Polar decomposition and the optimality of Löwdin orthogonalisation

1. Conventions and claim

Let ℋ be a complex Hilbert space, with ⟨·|·⟩ antilinear in its first slot, and let φ_1, …, φ_n be finitely many linearly independent vectors in it. I do not require them to be normalised. I want the orthonormal set w_1, …, w_n that lies closest to them in the sense of summed squared distances.

I collect the vectors into a linear map A from ℂⁿ to ℋ by A e_i = φ_i, where e_i is the standard basis. Linear independence means that Av = 0 implies v = 0. The overlap matrix is S = A†A, with S_ij = ⟨φ_i|φ_j⟩, and I call its eigenvalues s_1, …, s_n, counted with multiplicity. In the same way a set w_i defines a map W, and the set is orthonormal if and only if W†W = 1. I call such a W an isometry. For ℋ = ℂⁿ, A is an invertible square matrix and an isometry is a unitary matrix.

I call a matrix P positive definite if it is Hermitian and v†Pv > 0 for every v ≠ 0. The Frobenius norm is defined by ‖B‖² = Tr B†B = Σ_i ‖B e_i‖², and since a trace does not depend on the basis, any orthonormal basis may replace the e_i. The quantity to be minimised is

D(W) = Σ_i ‖w_i − φ_i‖² = ‖W − A‖².   (1)

Expanding the square and using Tr W†W = n gives

D(W) = n + Tr S − 2f(W),  with f(W) = Re Tr(W†A).   (2)

Minimising D is therefore the same as maximising f. I shall prove three statements.

(a) There is one and only one factorisation A = UP with U an isometry and P positive definite. Here P = S^(1/2), the unique positive definite square root of S, and U = A S^(−1/2). This is the polar decomposition.

(b) Every isometry W ≠ U has D(W) > D(U). In particular, U is the unitary nearest to an invertible matrix A. The closest orthonormal set is the Löwdin set u_j = U e_j, that is

|u_j⟩ = Σ_i |φ_i⟩ (S^(−1/2))_ij.   (3)

(c) The minimum is

D_min = Σ_α (1 − √s_α)².   (4)

The competitors in (b) are all orthonormal sets of n vectors in ℋ, including those that leave the span of the φ_i.

2. First route: diagonalise, then complete a square

Step 1: the square root. S is Hermitian, and v†Sv = ‖Av‖² > 0 for v ≠ 0. By the spectral theorem it has an orthonormal eigenbasis v_α, with S v_α = s_α v_α and s_α > 0. Taking positive roots, I define

P = Σ_α √s_α v_α v_α†,  P⁻¹ = Σ_α (1/√s_α) v_α v_α†.   (5)

Then P is positive definite and P² = S.

Step 2: the factorisation. I put U = AP⁻¹. Then U†U = P⁻¹SP⁻¹ = 1, so U is an isometry, and A = UP.

Step 3: uniqueness. Suppose A = U′P′ is another factorisation of the required kind. Then S = P′U′†U′P′ = P′², and for each eigenvector of S

(P′ + √s_α)(P′ − √s_α) v_α = (S − s_α) v_α = 0.

The matrix P′ + √s_α is positive definite and hence invertible, so P′v_α = √s_α v_α. Thus P′ and P agree on a basis and are equal, and U′ = AP⁻¹ = U. The same argument applies to any positive definite matrix whose square is S, so the notation S^(1/2) is unambiguous. This proves (a).

Step 4: completing the square. For an arbitrary isometry W let Z = W − U. Since both W and U are isometries,

Z†Z = 2 − W†U − U†W.

I multiply by P and take the trace. By cyclicity Tr(PW†U) = Tr(W†UP) = Tr(W†A), and Tr(PU†W) is its complex conjugate. Hence

Tr(P Z†Z) = 2 Tr P − 2f(W).   (6)

I use (6) to eliminate f from (2). The terms free of W combine to n + Tr P² − 2 Tr P = Tr (1 − P)², which leaves

D(W) = Tr (1 − P)² + Tr[P (W − U)†(W − U)].   (7)

Step 5: reading off the minimum. In the basis v_α the first term of (7) is Σ_α (1 − √s_α)², and the second is Σ_α √s_α ‖Z v_α‖². The second term vanishes at W = U, which gives the value (4) for D(U). Because Σ_α ‖Z v_α‖² = ‖Z‖², the smallest and largest eigenvalues of S bound the excess on both sides:

√s_min ‖W − U‖² ≤ D(W) − D(U) ≤ √s_max ‖W − U‖².   (8)

As s_min > 0, the excess is strictly positive for W ≠ U. This proves (b) and (c).

3. Second route: find the optimum, then read off the factorisation

I start again from (2) and use nothing from Section 2. The square root of S will come out of the extremum problem.

Step 1: a maximiser exists. I fix any isometry W_1 as a competitor and let 𝒦 be the span of its n vectors together with the φ_i. This space has finite dimension, between n and 2n. In an orthonormal basis of 𝒦 the isometries from ℂⁿ into 𝒦 are matrices satisfying W†W = 1. They form a non-empty set that is closed, because the condition is continuous, and bounded, because ‖W‖² = n. The set is therefore compact, and by the extreme value theorem the continuous function f attains its maximum on it. Let W_0 be any maximiser.

Step 2: stationarity. For an anti-Hermitian operator X on 𝒦 and real t, I define

C(t) = (1 − tX/2)⁻¹ (1 + tX/2) = 1 + tX + O(t²).   (9)

The inverse exists because ⟨x|X|x⟩ is imaginary, so that Re⟨x|(1 − tX/2)|x⟩ = ‖x‖². The operators 1 − tX/2 and 1 + tX/2 commute and are adjoints of each other, so C(t) is unitary. Thus C(t)W is an isometry into 𝒦 whenever W is.

With G = AW†, an operator on 𝒦, cyclicity of the trace gives f(C(t)W) = Re Tr[C(t)†G]. The derivative at t = 0 is −Re Tr(XG). I now choose X = G − G†, so that G = (G + G†)/2 + X/2. The trace of an anti-Hermitian operator times a Hermitian one is imaginary and drops out of the real part. Since Tr X² = −‖X‖², what remains is

df/dt at t = 0 equals ‖X‖²/2,  for X = AW† − WA†.   (10)

At the maximiser this derivative must vanish, so AW_0† = W_0A†. I multiply on the right by W_0 and use W_0†W_0 = 1:

A = W_0 Q,  with Q = A†W_0.   (11)

Multiplying (11) on the left by W_0† gives Q = W_0†A, which is the adjoint of A†W_0. So Q is Hermitian. It follows that S = Q W_0†W_0 Q = Q² and that f(W_0) = Tr Q.

Step 3: the sign of Q. For a unit vector v in ℂⁿ the reflection 1 − 2vv† is unitary, so W(1 − 2vv†) is an isometry whenever W is. Direct substitution gives

f(W(1 − 2vv†)) = f(W) − 2 Re(v†W†Av).   (12)

At W = W_0 the left side cannot exceed f(W_0), and W_0†A = Q. Hence v†Qv ≥ 0 for every v.

To make the inequality strict, suppose v†Qv = 0 and put y = Qv. For real t,

0 ≤ (v − ty)†Q(v − ty) = −2t‖y‖² + t² y†Qy.

If y were non-zero, the right side would be negative for small positive t. So Qv = 0, hence Av = 0 by (11), and linear independence gives v = 0. Therefore Q is positive definite, and (11) is a polar decomposition of A.

Step 4: uniqueness. Let Q and Q′ be positive definite with Q² = Q′² = S, and put Δ = Q − Q′, which is Hermitian. Then

QΔ + ΔQ′ = Q² − Q′² = 0.

I multiply by Δ and take the trace, which gives Tr(ΔQΔ) + Tr(ΔQ′Δ) = 0. In terms of the columns δ_j of Δ this reads

Σ_j (δ_j†Qδ_j + δ_j†Q′δ_j) = 0.

A non-zero column would make the sum positive, so Δ = 0. Thus S has a unique positive definite square root. The positive factor of any polar decomposition squares to S, so it equals Q, and the isometric factor is then AQ⁻¹. This proves (a), with P = Q and U = AQ⁻¹.

Every maximiser W_0 therefore equals U, which does not depend on the space 𝒦 chosen in Step 1. For the competitor W_1 this gives f(W_1) ≤ f(U). If equality holds, W_1 is itself a maximiser and so equals U. Since W_1 was arbitrary, (b) follows.

Step 5: the value. I factor the characteristic polynomial as det(z − Q) = ∏_α (z − q_α). Each root has a unit eigenvector v, so q_α = v†Qv > 0. Replacing z by −z gives det(z + Q) = ∏_α (z + q_α), and therefore

det(z² − S) = det(z − Q) det(z + Q) = ∏_α (z² − q_α²).

The eigenvalues of S are thus the q_α², with the same multiplicities, and q_α = √s_α. A trace is the sum of the roots of the characteristic polynomial, so f(U) = Tr Q = Σ_α √s_α. Inserting this in (2),

D(U) = n + Σ_α s_α − 2 Σ_α √s_α = Σ_α (1 − √s_α)²,

which proves (c).

4. What each route assumes

Both routes assume a finite n, a positive definite inner product, linearly independent φ_i and equal weights in (1). They share the expansion (2) and the cyclicity of the trace.

The first route assumes the spectral theorem for Hermitian n × n matrices. It uses linear independence at the outset, to make every s_α positive, so that P⁻¹ exists and the lower bound in (8) is positive. It needs no derivative and no compactness, and the dimension of ℋ never enters. It constructs the candidate U before comparing it with other sets, and the comparison gives the excess of every competitor through (7).

The second route assumes the extreme value theorem on a closed, bounded set in finite dimension, which is why I pass to 𝒦. It also assumes that the competitors include all images of an isometry under the curves (9) and the reflections in (12). It needs no eigenbasis, and it uses the fundamental theorem of algebra in Step 5 to express the value through the s_α.

Stationarity cannot replace the reflection argument. For W = U(1 − 2v_αv_α†) the operator G = UP(1 − 2v_αv_α†)U† is Hermitian, so f is stationary along every curve (9). Yet (12) and (2) give D(W) = D_min + 4√s_α for this set.

In the second route linear independence first enters at the end of Step 3. If the φ_i are dependent and ℋ has dimension at least n, the earlier steps still give A = W_0Q with v†Qv ≥ 0, and Step 5 goes through with q_α ≥ 0. So (4) remains the minimum. Uniqueness is lost: for a unit vector v with Av = 0, equation (12) shows that W_0(1 − 2vv†) is a second minimiser.

Equal weights matter for the identity of the minimiser. With positive weights ω_i, collected in a diagonal matrix Ω,

Σ_i ω_i ‖w_i − φ_i‖² = Tr Ω + Tr(ΩS) − 2 Re Tr(W†AΩ).

By either route the minimiser is now the isometric polar factor of AΩ. For that factor to equal U, the matrix U†AΩ = PΩ must be Hermitian, so Ω must commute with P.

5. Covariance

Let V be a unitary operator on ℋ and T a unitary n × n matrix. Then VAT = (VUT)(T†PT), where the first factor is an isometry and the second is positive definite. Uniqueness gives

A → VAT  implies  U → VUT.   (13)

With T a permutation, (13) says that the Löwdin set does not depend on the order of the φ_i. If V is a symmetry under which the φ_i transform among themselves as VA = AT, then VU = UT, so the u_j carry the same representation.

Gram–Schmidt orthogonalisation instead writes A = W_GS Y, with Y upper triangular and positive on the diagonal, so that S = Y†Y. If W_GS = U, then Y = U†A = P is both triangular and Hermitian, hence diagonal, and S is diagonal too. By (b), the Gram–Schmidt set is strictly farther from the φ_i than the Löwdin set whenever some overlap S_ij with i ≠ j is non-zero.

6. Projected t2g Wannier functions of a model oxide

I take a model perovskite memory oxide with N cells at lattice vectors R and periodic boundary conditions. I assume an isolated group of three bands with orthonormal Bloch states ψ_mk. I also assume three trial orbitals g_jR per cell, of t2g shape (xy, yz, zx), orthonormal within and between cells. Their Bloch sums and their projections onto the bands are

g_jk = N^(−1/2) Σ_R exp(ik·R) g_jR,

φ_jk = Σ_m ψ_mk A_mj(k),  with A_mj(k) = ⟨ψ_mk|g_jk⟩.

I assume that A(k) is invertible at every k. States of different k are orthogonal, so the overlap matrix of the 3N projections consists of 3 × 3 blocks S(k) = A(k)†A(k), and the polar decomposition can be taken block by block. The projections φ_jR of the localised trial orbitals follow from the φ_jk by a discrete Fourier transform, which is a unitary T. By (13) their Löwdin set is

u_jR = N^(−1/2) Σ_k exp(−ik·R) Σ_m ψ_mk U_mj(k),  with U(k) = A(k) S(k)^(−1/2).   (14)

These Wannier functions are the orthonormal set closest to the φ_jR, and the minimum per cell is

D_min/N = (1/N) Σ_k Σ_α (1 − √s_α(k))².   (15)

A unitary change of the band basis at k multiplies A(k) and U(k) on the left by the inverse of that change, so (14) does not depend on the phases chosen for the Bloch states.

A projection does not lengthen a vector, so s_α(k) ≤ 1. For any w in the band subspace, Pythagoras' theorem gives ‖w − g_jk‖² = ‖w − φ_jk‖² + ‖φ_jk − g_jk‖², and the last terms sum over j to 3 − Tr S(k), whatever w is. Among orthonormal sets in the band subspace, the Löwdin set is therefore also the closest to the trial orbitals. Its summed squared distance from them at k is 2 Σ_α (1 − √s_α(k)).

For numbers I pick one wave vector and assume the following real projection matrix, with bands as rows and trial orbitals as columns. All the values below belong to this model.

A, row 1:  0.8,  0.2,  −0.1
A, row 2:  0.1,  0.7,  0.2
A, row 3:  0.2,  0.1,  0.6

The eigenvalues of S are 0.2536, 0.4614 and 0.9250, all between 0 and 1. They are distinct, so the projectors in (5) are v_αv_α† = ∏_(β≠α) (S − s_β)/(s_α − s_β). The first route then gives

U, row 1:  0.9695,  0.1023,  -0.2228
U, row 2:  -0.0783,  0.9904,  0.1140
U, row 3:  0.2323,  -0.0930,  0.9682

Equation (4) gives D_min = 0.350741, and the summed squared distance from the trial orbitals is 1.7107.

Gram–Schmidt orthogonalisation in the order xy, yz, zx has f = Tr Y, so (2) gives D = 0.456287. Its excess over the minimum is 0.1055. With ‖W_GS − U‖² = 0.1481, the bounds (8) are 0.0746 and 0.1424, and the excess lies between them.

Where X = AW† − WA† is non-zero, (10) shows that replacing W by C(t)W raises f for sufficiently small positive t. I start from W_GS and make this replacement twice, recomputing X each time, with a chosen step t = 2/3. In this example both steps lower D. After one and two steps, D is 0.353229 and 0.350839. After the second step the squared distance from the U of the first route is ‖W − U‖² = 1.6 × 10⁻⁴.

Compared with the two bounds (8), the excess D(W) − D_min lies between them all along the curve W = C(t)W_GS of the first step, plotted here against t with A fixed and X held at its value for W_GS. The excess falls from 0.1055 at t = 0 to 0.0025 at the chosen t = 2/3, close to its lowest point, and then rises again. It stays positive because this curve passes near U without reaching it.

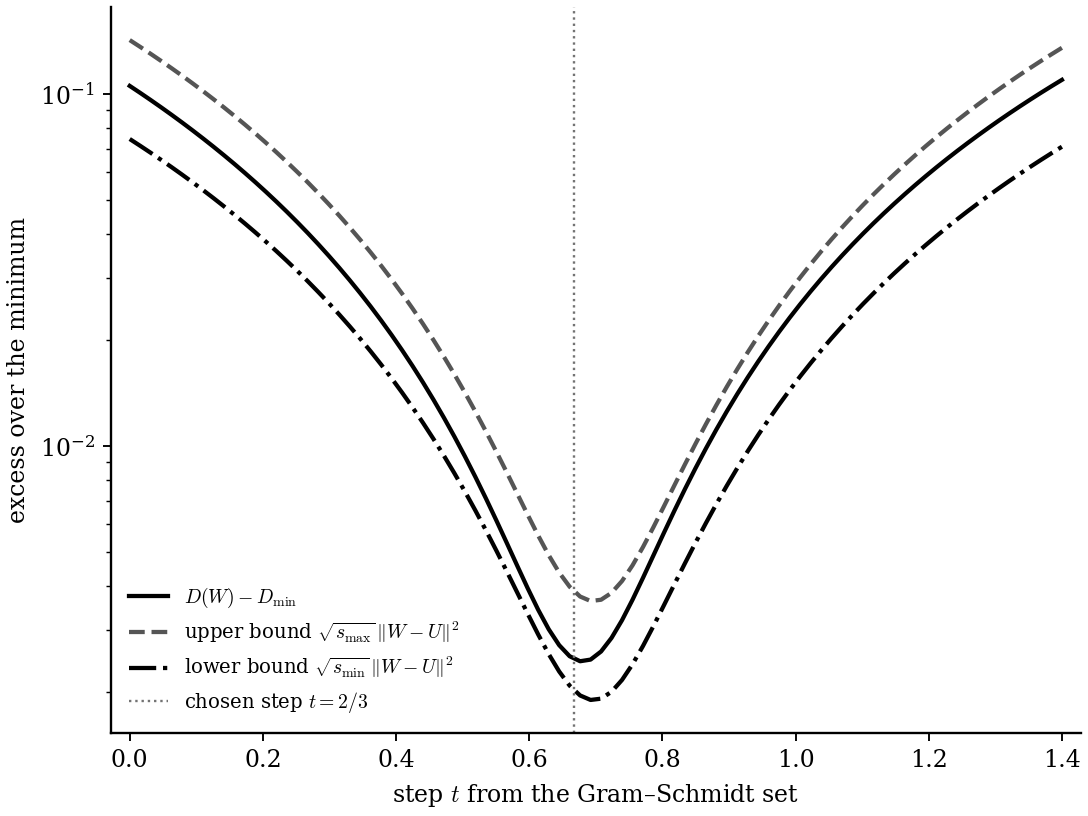

